# Inertial LLG equation: limits and scaling

## Model and conventions

A CoFeB film is modelled as one uniform unit magnetisation $\mathbf m$, magnetised along its normal $\hat z$, with axial symmetry. To first order in the transverse components, the static effective field is $B\hat z$, $B>0$. With $\gamma=g\mu_B/\hbar>0$ and $\mathbf b(t)$ a transverse drive,

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times(B\hat z+\mathbf b)+\alpha\,\mathbf m\times\dot{\mathbf m}+\eta\,\mathbf m\times\ddot{\mathbf m},\qquad \eta=\alpha\tau>0 .$$

**Origin of $\eta$.** Let damping have memory, $\mathbf m\times\int_0^\infty K(s)\,\dot{\mathbf m}(t-s)\,ds$. Expanding $\dot{\mathbf m}(t-s)$ to first order in $s$ gives

$$\alpha=\int_0^\infty K\,ds,\qquad \eta=-\int_0^\infty sK\,ds .$$

A non-negative decaying kernel therefore gives $\eta<0$. Positive inertia needs a kernel that changes sign. For $K=Ce^{-\Gamma s}\cos\nu s$ with $C,\Gamma>0$,

$$\alpha=\frac{C\Gamma}{\Gamma^2+\nu^2},\qquad \eta=\frac{C(\nu^2-\Gamma^2)}{(\Gamma^2+\nu^2)^2},$$

so $\eta>0$ for $\nu>\Gamma$. Below, the truncated equation is the premise, and $\alpha$ and $\eta$ are independent parameters.

## Dimensional analysis

Put $\psi=m_x+im_y\propto e^{i\omega t}$ and $b_x+ib_y=b_r e^{i\omega t}$. Since $\hat z\times$ acts as multiplication by $i$,

$$\psi=\frac{\gamma b_r e^{i\omega t}}{\omega_0-\omega-\eta\omega^2+i\alpha\omega},\qquad \omega_0=\gamma B .$$

The free modes are the zeros of the denominator. With $u=\eta\omega$ and $\varepsilon=\eta\omega_0$,

$$u^2+(1-i\alpha)u-\varepsilon=0 .$$

Two groups, $\varepsilon$ and $\alpha$, fix both modes; $\eta$ sets the time scale.

For $\alpha=0$ and $S=\sqrt{1+4\varepsilon}$, the roots are $\omega=+\Omega_p$ (precession) and $\omega=-\Omega_n$ (nutation, opposite sense):

$$\Omega_p=\frac{S-1}{2\eta},\qquad \Omega_n=\frac{S+1}{2\eta}.$$

Hence $\Omega_n-\Omega_p=1/\eta$ and $\Omega_n\Omega_p=\omega_0/\eta$ at any $\varepsilon$. Two measured frequencies would fix $\eta$ and $\omega_0$.

## Inertia: small and large $\varepsilon$

To first order in $\alpha$, each mode decays in amplitude at the rate $\kappa=\alpha\Omega/S$. Expanding $S$:

| | $\varepsilon\ll1$ | $\varepsilon\gg1$ |
|---|---|---|
| $\Omega_p$ | $\omega_0(1-\varepsilon)$ | $\sqrt{\omega_0/\eta}-1/(2\eta)$ |
| $\Omega_n$ | $1/\eta+\omega_0$ | $\sqrt{\omega_0/\eta}+1/(2\eta)$ |
| $\kappa_p$ | $\alpha\omega_0(1-3\varepsilon)$ | $\alpha/(2\eta)$ to leading order |
| $\kappa_n$ | $(\alpha/\eta)(1-\varepsilon)$ | $\alpha/(2\eta)$ to leading order |

Precession thus crosses from $\Omega_p\propto B$ to $\Omega_p\propto\sqrt B$. The leading asymptotes meet at $\varepsilon=1$. The small-$\varepsilon$ series converges for $4\varepsilon<|1-i\alpha|^2=1+\alpha^2$, which sets the field scale

$$B_\times=\frac{1+\alpha^2}{4\gamma\eta}.$$

The plot below shows both mode frequencies, scaled by $\eta$, against $\varepsilon$ for $\alpha=0$, with the leading asymptotes of precession and the convergence limit $\varepsilon=1/4$. Precession leaves the line $\varepsilon$ gradually and stays below both asymptotes throughout the crossover. Nutation starts near $\eta\Omega_n=1$ and approaches $\sqrt\varepsilon$ from above, while precession approaches it from below.

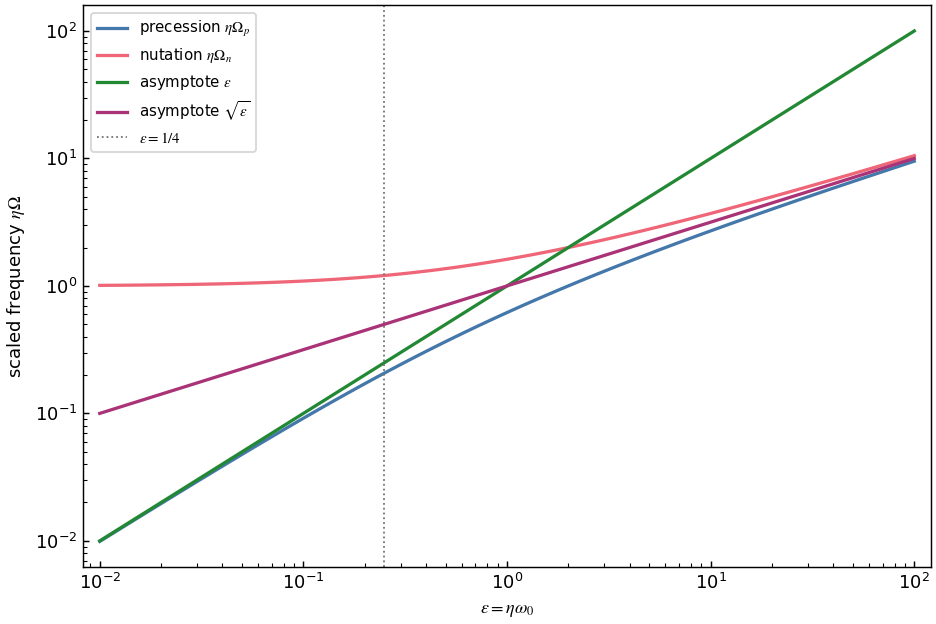

## Damping: small and large $\alpha$

At fixed $\varepsilon$ and small $\alpha$, expanding the root to second order gives

$$\omega=\pm\Omega\pm i\,\frac{\alpha(\pm\Omega)}{S}\mp\frac{\alpha^2\omega_0}{S^3},$$

with upper signs for precession and lower signs for nutation. Damping lowers both frequencies by the same amount, and both modes share the quality factor $\Omega/(2\kappa)=S/(2\alpha)$.

At fixed $\varepsilon$ and $\alpha\to\infty$,

$$\omega_{\rm slow}\simeq\frac{i\omega_0}{\alpha}+\frac{\omega_0}{\alpha^2},\qquad \omega_{\rm fast}\simeq\frac{i\alpha}{\eta}-\frac1\eta .$$

Both motions are then overdamped. For $\varepsilon\to0$ the slow root is $\omega_0/(1-i\alpha)$, whose real and imaginary parts are equal at $\alpha=1$. For $\varepsilon\gg1$ with $\alpha\sim\sqrt\varepsilon$, the equation reduces to $u^2-i\alpha u-\varepsilon=0$, and oscillation stops at $\alpha=2\sqrt\varepsilon$.

## Drive frequency

For $\varepsilon\ll1$, $\alpha=0$ and away from the resonances, $\chi=\psi/(b_re^{i\omega t})$ has three regimes:

| Range | $\chi$ |
|---|---|
| $\lvert\omega\rvert\ll\omega_0$ | $(1/B)(1+\omega/\omega_0)$ |
| $\omega_0\ll\lvert\omega\rvert\ll1/\eta$ | $-(\gamma/\omega)(1+\omega_0/\omega-\eta\omega)$ |
| $\lvert\omega\rvert\gg1/\eta$ | $-(\gamma/\eta\omega^2)(1-1/\eta\omega)$ |

The crossovers lie at $\omega_0$ and $1/\eta$.

With damping restored, driving at $\omega=-\Omega_n$ leaves $-i\alpha\Omega_n$ in the denominator, so $|\psi|=\gamma|b_r|/(\alpha\Omega_n)$. At $\omega=+\Omega_n$ it is $(-2+i\alpha)\Omega_n$: the wrong circular sense responds more weakly by the factor $\alpha/\sqrt{4+\alpha^2}$. For equal $b_r$, the nutation response at $-\Omega_n$ is $\Omega_p/\Omega_n\simeq\varepsilon(1-2\varepsilon)$ times the precession response at $+\Omega_p$.

## Numbers for the CoFeB model

Assumed parameters: $g=$ 2, $B=$ 0.5 T, $\alpha=$ 0.01, $\eta=$ 0.3 ps. The drive is linearly polarised in the plane, with amplitude 10 mT and bandwidth 1 GHz, centred on $\Omega_n/2\pi$.

| Quantity | Value |
|---|---|
| $\tau=\eta/\alpha$ | 30.0 ps |
| $\varepsilon$ | 0.0264 |
| $\omega_0/2\pi$ | 14.0 GHz |
| $\Omega_p/2\pi$ | 13.6 GHz |
| $\omega_0(1-\varepsilon)/2\pi$ | 13.6 GHz |
| $\Omega_n/2\pi$ | 0.544 THz |
| $1/\kappa_n$ | 30.8 ps |
| Nutation full width of $\lvert\chi\rvert^2$, $\kappa_n/\pi$ | 10.4 GHz |
| Field slope $\gamma/(2\pi S)$ of either mode | 26.6 GHz/T |
| $B_\times$ | 4.74 T |

The field lies below $B_\times$, so the small-$\varepsilon$ series converges. The drive bandwidth is below the nutation width.

In the monochromatic limit, half the linear amplitude rotates in the nutation sense, so the steady cone angle is

$$\theta\simeq\frac{\gamma b}{2\alpha\Omega_n},$$

or 0.0257 rad. At fixed $\alpha$, $\eta$ and $b$, raising $B$ increases $\Omega_n$ and reduces this angle.